# Desorption prefactor from the Campbell–Sellers entropy correlation

**Aim.** Express the prefactor of first-order desorption through the entropy of the free gas molecule, for use in a mean-field microkinetic model.

## 1. Premises and conventions

**P1. Dilute adlayer.** $N$ independent, indistinguishable molecules occupy a surface of area $A$, with areal density $\sigma=N/A$. Their partition function is
$$Q_{ad}=\frac{(A\,\zeta_{ad})^N}{N!},$$
where $\zeta_{ad}(T)$ is the one-molecule partition function per unit area.

**P2. Ideal gas.** The free molecule has mass $m$ and an internal partition function $q_{int}(T)$ for rotation and vibration. Translation is classical, with thermal wavelength
$$\lambda=\frac{h}{\sqrt{2\pi m k_BT}}.$$

**P3. Transition state.** The dividing surface is a plane parallel to the solid, placed where the interaction between molecule and solid has vanished. A molecule in this plane rotates, vibrates and moves sideways as in the gas. Its motion along the normal $z$ is the reaction coordinate.

**P4. Transition-state theory.** Molecules that cross the plane outward are populated as at equilibrium with the adlayer, and none of them recrosses.

**P5. Entropy correlation.** The Campbell–Sellers relation is taken as a premise:
$$S_{ad}=a\,S_{gas}-b\,R,\qquad a=0.70,\quad b=3.3.$$

**Conventions.**

- $S_{gas}$ is the molar entropy of the ideal gas at $p^\circ=1$ bar and at the desorption temperature $T$. The number density is then $n^\circ=p^\circ/k_BT$.
- $S_{ad}$ is the molar entropy of the dilute adlayer at the same $T$ and at a reference density $\sigma^\circ$, which Section 4 fixes.
- Nuclear-spin entropy is left out of every term. The electronic ground state is taken as non-degenerate.
- All energies are counted from one zero: the free molecule at rest in its internal ground state.
- $S/R$ for one mole equals $s/k_B$ for one molecule.

## 2. Rate constant from the outward flux

**Chemical potential of the adlayer.** With $F=-k_BT\ln Q_{ad}$ and Stirling's formula $\ln N!\simeq N\ln N-N$ for large $N$,
$$F_{ad}=-Nk_BT\left[\ln\frac{A\zeta_{ad}}{N}+1\right].$$
Differentiation with respect to $N$ at fixed $A$ and $T$ gives
$$\mu_{ad}=-k_BT\ln\frac{\zeta_{ad}}{\sigma}.$$

**Chemical potential at the plane.** The molecule is free there (P3). The same steps with volume in place of area, and with $q_{int}/\lambda^3$ in place of $\zeta_{ad}$, give
$$\mu=-k_BT\ln\frac{q_{int}}{n\lambda^3}.$$

**Equilibrium density at the plane.** Setting $\mu=\mu_{ad}$,
$$n=\sigma\,\frac{q_{int}}{\lambda^3\zeta_{ad}}.$$

**Outward velocity.** The normal velocity follows the Maxwell distribution. The outward flux per unit density is
$$\int_0^\infty v\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}\,dv=\sqrt{\frac{k_BT}{2\pi m}}=\frac{k_BT}{h}\,\lambda .$$
The last equality inserts the definition of $\lambda$.

**Rate constant.** By P4 the desorption rate per area is this velocity factor times $n$. Division by $\sigma$ gives
$$k_d=\frac{k_BT}{h}\,\lambda\,\frac{q_{int}}{\lambda^3\zeta_{ad}}=\frac{k_BT}{h}\,\frac{\zeta^\ddagger}{\zeta_{ad}},\qquad \zeta^\ddagger=\frac{q_{int}}{\lambda^2}.$$

The function $\zeta^\ddagger$ belongs to a molecule with all internal motions of the gas and two translations. One factor $1/\lambda$ has been used up by the flux and has become $k_BT/h$.

## 3. Separating entropy from energy

For any species with $Q=(A\zeta)^N/N!$, the free energy of Section 2 gives, through $S=-(\partial F/\partial T)_A$,
$$\frac{s}{k_B}=\ln\frac{\zeta}{\sigma}+1+T\frac{d\ln\zeta}{dT}.$$
The energy per molecule is
$$u=k_BT^2\,\frac{d\ln\zeta}{dT}.$$
Eliminating the derivative,
$$\ln\zeta=\frac{s}{k_B}-\frac{u}{k_BT}+\ln\sigma-1 .$$

Write this for the transition state and for the adlayer, both at the reference density $\sigma^\circ$, and subtract. The terms $\ln\sigma^\circ-1$ cancel:
$$\frac{\zeta^\ddagger}{\zeta_{ad}}=\exp\!\left(\frac{S^\ddagger-S_{ad}}{R}\right)\exp\!\left(-\frac{\Delta U^\ddagger}{RT}\right),\qquad \Delta U^\ddagger=U^\ddagger-U_{ad}.$$

Therefore
$$k_d=\nu_{des}\,e^{-\Delta U^\ddagger/RT},\qquad \nu_{des}=\frac{k_BT}{h}\exp\!\left(\frac{S^\ddagger-S_{ad}}{R}\right).$$

This fixes what is meant by the prefactor: it is the partner of $\Delta U^\ddagger$ at temperature $T$.

**Relation to the gas energy.** The gas has one more classical translation than the transition state, worth $RT/2$ per mole. Hence
$$\Delta U^\ddagger=U_{gas}-U_{ad}-\tfrac12RT.$$

**Relation to an Arrhenius slope.** Define $E_a=RT^2\,d\ln k_d/dT$. The factor $k_BT/h$ contributes $RT$, and the ratio $\zeta^\ddagger/\zeta_{ad}$ contributes $\Delta U^\ddagger$:
$$E_a=\Delta U^\ddagger+RT.$$
The tangent to the Arrhenius plot at $T$ then has the prefactor
$$A_{Arr}=k_d\,e^{E_a/RT}=e\,\nu_{des}.$$
A prefactor from an Arrhenius tangent must be divided by $e$ before it is compared with $\nu_{des}$.

## 4. Entropy of the transition state

**Translation in three dimensions.** For the gas, $\lambda^{-3}\propto T^{3/2}$. The entropy formula of Section 3, with volume for area, gives the translational part
$$\frac{S_{tr}}{R}=\ln\frac{1}{n^\circ\lambda^3}+1+\frac32=\ln\frac{1}{n^\circ\lambda^3}+\frac52 .$$
The temperature derivative is taken at fixed volume, and $n^\circ$ is inserted afterwards. This is the Sackur–Tetrode equation.

**Translation in two dimensions.** For the transition state, $\lambda^{-2}\propto T$. Its translational part is
$$\frac{S_{2D}}{R}=\ln\frac{1}{\sigma^\circ\lambda^2}+1+1=\ln\frac{1}{\sigma^\circ\lambda^2}+2 .$$

**Choice of the reference density.** "The gas minus one translational degree of freedom" becomes a definite statement once $\sigma^\circ$ is chosen. Let each translation carry one third of $S_{tr}$, so that $S_{2D}=\tfrac23S_{tr}$. This requires
$$-\ln\sigma^\circ-2\ln\lambda+2=-\tfrac23\ln n^\circ-2\ln\lambda+\tfrac53 .$$
The wavelength cancels, and
$$\sigma^\circ=e^{1/3}\,(n^\circ)^{2/3}.$$
The reference density thus depends on $p^\circ$ and $T$, and not on the molecule.

**Total.** The internal entropy $S_{int}$, which follows from $q_{int}$, is the same in the gas and in the transition state (P3). With $S_{gas}=S_{tr}+S_{int}$,
$$S^\ddagger=\tfrac23S_{tr}+S_{int}=S_{gas}-\tfrac13S_{tr}.$$

## 5. Result

Insert $S^\ddagger$ and the correlation P5:
$$S^\ddagger-S_{ad}=S_{gas}-\tfrac13S_{tr}-aS_{gas}+bR=(1-a)S_{gas}+bR-\tfrac13S_{tr}.$$

Hence
$$\boxed{\;\nu_{des}=\frac{k_BT}{h}\exp\!\left[\frac{0.30\,S_{gas}+3.3\,R-\tfrac13S_{tr}}{R}\right]\;}$$
with $S_{gas}$ and $S_{tr}$ at 1 bar and at the desorption temperature.

**Other reference densities.** The dilute adlayer entropy contains $-R\ln\sigma$. An adlayer entropy known at a density $\sigma_1$ is converted by
$$S_{ad}(\sigma^\circ)=S_{ad}(\sigma_1)+R\ln\frac{\sigma_1}{\sigma^\circ}.$$
If the right-hand side of P5 is instead assigned to the density $\sigma_1=(n^\circ)^{2/3}$, then $S_{ad}(\sigma^\circ)$ is lower by $R/3$, and $\nu_{des}$ is larger by the factor $e^{1/3}$. The reference density is therefore part of the premise P5.

## 6. Check from the adsorption side

At equilibrium the desorption rate equals the adsorption rate. Under P3 and P4, every molecule that arrives from the gas sticks, so the adsorption rate per area is $n\sqrt{k_BT/2\pi m}$. Thus
$$k_d=\sqrt{\frac{k_BT}{2\pi m}}\;\frac{n}{\sigma}.$$

The equilibrium ratio $n/\sigma$ follows from the gas and adlayer entropies at their own reference densities:
$$\frac{n}{\sigma}=\frac{n^\circ}{\sigma^\circ}\exp\!\left(\frac{S_{gas}-S_{ad}}{R}\right)\exp\!\left(-\frac{U_{gas}-U_{ad}}{RT}\right).$$

Replace $U_{gas}-U_{ad}$ by $\Delta U^\ddagger+RT/2$ and split off $e^{-\Delta U^\ddagger/RT}$:
$$\nu_{des}=\sqrt{\frac{k_BT}{2\pi m}}\;\frac{n^\circ}{\sigma^\circ}\,e^{-1/2}\exp\!\left(\frac{S_{gas}-S_{ad}}{R}\right).$$

With $\sqrt{k_BT/2\pi m}=\lambda k_BT/h$ and $n^\circ/\sigma^\circ=e^{-1/3}(n^\circ)^{1/3}$, the factors before the last exponential become
$$\frac{k_BT}{h}\,\lambda\,(n^\circ)^{1/3}e^{-5/6}=\frac{k_BT}{h}\,e^{-S_{tr}/3R}.$$
This is the boxed result again. The desorption prefactor and a unit sticking probability are therefore consistent in a microkinetic model that uses the same $S_{ad}$ for both directions.

## 7. Which entropy raises the prefactor?

Split $S_{gas}$ into its two parts:
$$\ln\frac{h\nu_{des}}{k_BT}=b+(1-a)\frac{S_{int}}{R}+\left(\frac23-a\right)\frac{S_{tr}}{R}.$$

**Internal entropy.** Its coefficient is $1-a=0.30$. At fixed $T$ and $m$ the prefactor grows exponentially with $S_{int}$, and hence with $S_{gas}$. A factor of ten in $\nu_{des}$ takes an increase of
$$\Delta S_{int}=\frac{\ln 10}{1-a}\,R=7.68\,R .$$

**Translational entropy.** Its coefficient is $\tfrac23-a=-0.033$, which is negative. The gain through $S_{gas}$ is more than offset by the translation lost in the transition state. Total molecular entropy alone therefore does not order the prefactors of molecules with different masses.

**Mass.** At fixed $T$ and $S_{int}$, $S_{tr}/R$ contains $\tfrac32\ln m$. Hence
$$\nu_{des}\propto m^{\,1-3a/2},$$
with exponent −0.050. The exponent is negative, so at fixed $T$ a larger mass can raise the prefactor only through $S_{int}$.

**Temperature.** Let the molecule be nonlinear, with classical rotation and a constant vibrational entropy, and let P5 hold at each $T$ with the same $a$ and $b$. At fixed pressure $S_{tr}/R$ contains $\tfrac52\ln T$, and the rotational entropy contains $\tfrac32\ln T$. Adding the $\ln T$ of $k_BT/h$,
$$\frac{d\ln\nu_{des}}{d\ln T}=1+\frac52\left(\frac23-a\right)+\frac32(1-a)=\frac{25}{6}-4a=1.37.$$
The prefactor thus rises with temperature, so the entropies must be taken at the desorption temperature.

## 8. Internal entropy of a tetrahedral molecule

The illustration needs $S_{int}$ for a rigid regular tetrahedron $AX_4$ with bond length $r$ and harmonic vibrations.

**Moment of inertia.** Atom $A$ sits at the centre of mass. The four atoms $X$ have $\sum x^2=\sum y^2=\sum z^2=\tfrac43r^2$ by symmetry. About any axis through the centre,
$$I=\tfrac83\,m_Xr^2 .$$

**Rotation.** The levels of a spherical top are $\hbar^2J(J+1)/2I$ with degeneracy $(2J+1)^2$. Put $\theta=\hbar^2/(2Ik_BT)$ and $x=J+\tfrac12$. For $\theta\ll1$ the sum becomes an integral, and $e^{\theta/4}\to1$:
$$\sum_J(2J+1)^2e^{-\theta J(J+1)}\to4\int_0^\infty x^2e^{-\theta x^2}dx=\sqrt\pi\,\theta^{-3/2}.$$
The tetrahedron has 12 proper rotations onto itself, so its classical partition function is divided by 12:
$$q_{rot}=\frac{\sqrt\pi}{12}\,\theta^{-3/2},\qquad \frac{S_{rot}}{R}=\ln q_{rot}+\frac32 .$$
The term $\tfrac32$ is $T\,d\ln q_{rot}/dT$.

**Vibration.** A mode of wavenumber $\tilde\nu_i$ has $q_i=1/(1-e^{-x_i})$, where $x_i=hc\tilde\nu_i/k_BT$ and energy is counted from the ground level. From $S=-dF/dT$, with degeneracies $g_i$,
$$\frac{S_{vib}}{R}=\sum_i g_i\left[\frac{x_i}{e^{x_i}-1}-\ln\left(1-e^{-x_i}\right)\right].$$

The internal entropy is $S_{int}=S_{rot}+S_{vib}$.

## 9. Numerical illustration: a process gas on a gate oxide

**Model system.** A tetrahedral process-gas molecule with the atomic masses of CF$_4$ desorbs from a gate-oxide surface at $T=120$ K. Premises P1–P5 are applied to it.

**Inputs.**

- Masses: 12.011 amu for C and 18.998 amu for F, hence $m=88.0$ amu.
- Assumed bond length: $r=1.3$ Å.
- Assumed wavenumbers: 900 cm$^{-1}$ (one mode), 450 cm$^{-1}$ (two modes), 1300 cm$^{-1}$ (three modes) and 650 cm$^{-1}$ (three modes).

**Reference density.** $\sigma^\circ$ is 2.15 × 10¹³ cm$^{-2}$.

**Entropies in units of $R$.**

- Translation: $S_{tr}/R=17.53$.
- Rotation: $S_{rot}/R=8.66$. Here $\theta$ is 0.00236, and direct summation over the levels agrees with the integral to within one part in a thousand.
- Vibration: $S_{vib}/R=0.07$.
- Gas: $S_{gas}/R=26.26$, that is, 218 J mol$^{-1}$ K$^{-1}$.
- Adlayer, from P5: $S_{ad}/R=15.08$.
- Transition state: $S^\ddagger/R=S_{gas}/R-S_{tr}/3R=20.42$.

**Prefactor.** The exponent is $(S^\ddagger-S_{ad})/R=5.33$, and $k_BT/h$ is 2.50 × 10¹² s$^{-1}$. The result is

$\nu_{des}$ = 5.19 × 10¹⁴ s$^{-1}$.

The prefactor of the model exceeds $k_BT/h$ by a factor of 207. Of this, the internal entropy supplies a factor of 13.7.

The full prefactor of the model molecule lies more than two orders of magnitude above $k_BT/h$ over the whole temperature range shown, and the curve with $S_{int}=0$ runs between them. All three are plotted against the desorption temperature, with $a=0.70$, $b=3.3$, $p^\circ=1$ bar and the molecular data held fixed. The gap between the full result and the curve without internal entropy widens as the temperature rises.

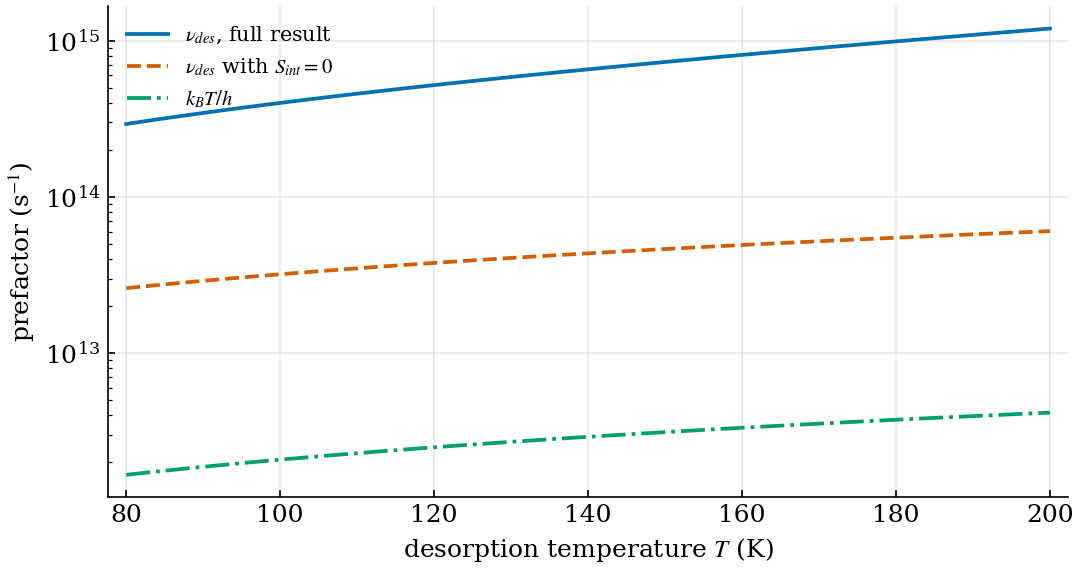

**Consequence for an energy fit.** Suppose a measured $k_d$ at this temperature is converted to an energy with $k_BT/h$ in place of $\nu_{des}$. The inferred $\Delta U^\ddagger$ is then too low by
$$RT\ln\frac{h\nu_{des}}{k_BT}=5.32\ \text{kJ mol}^{-1}.$$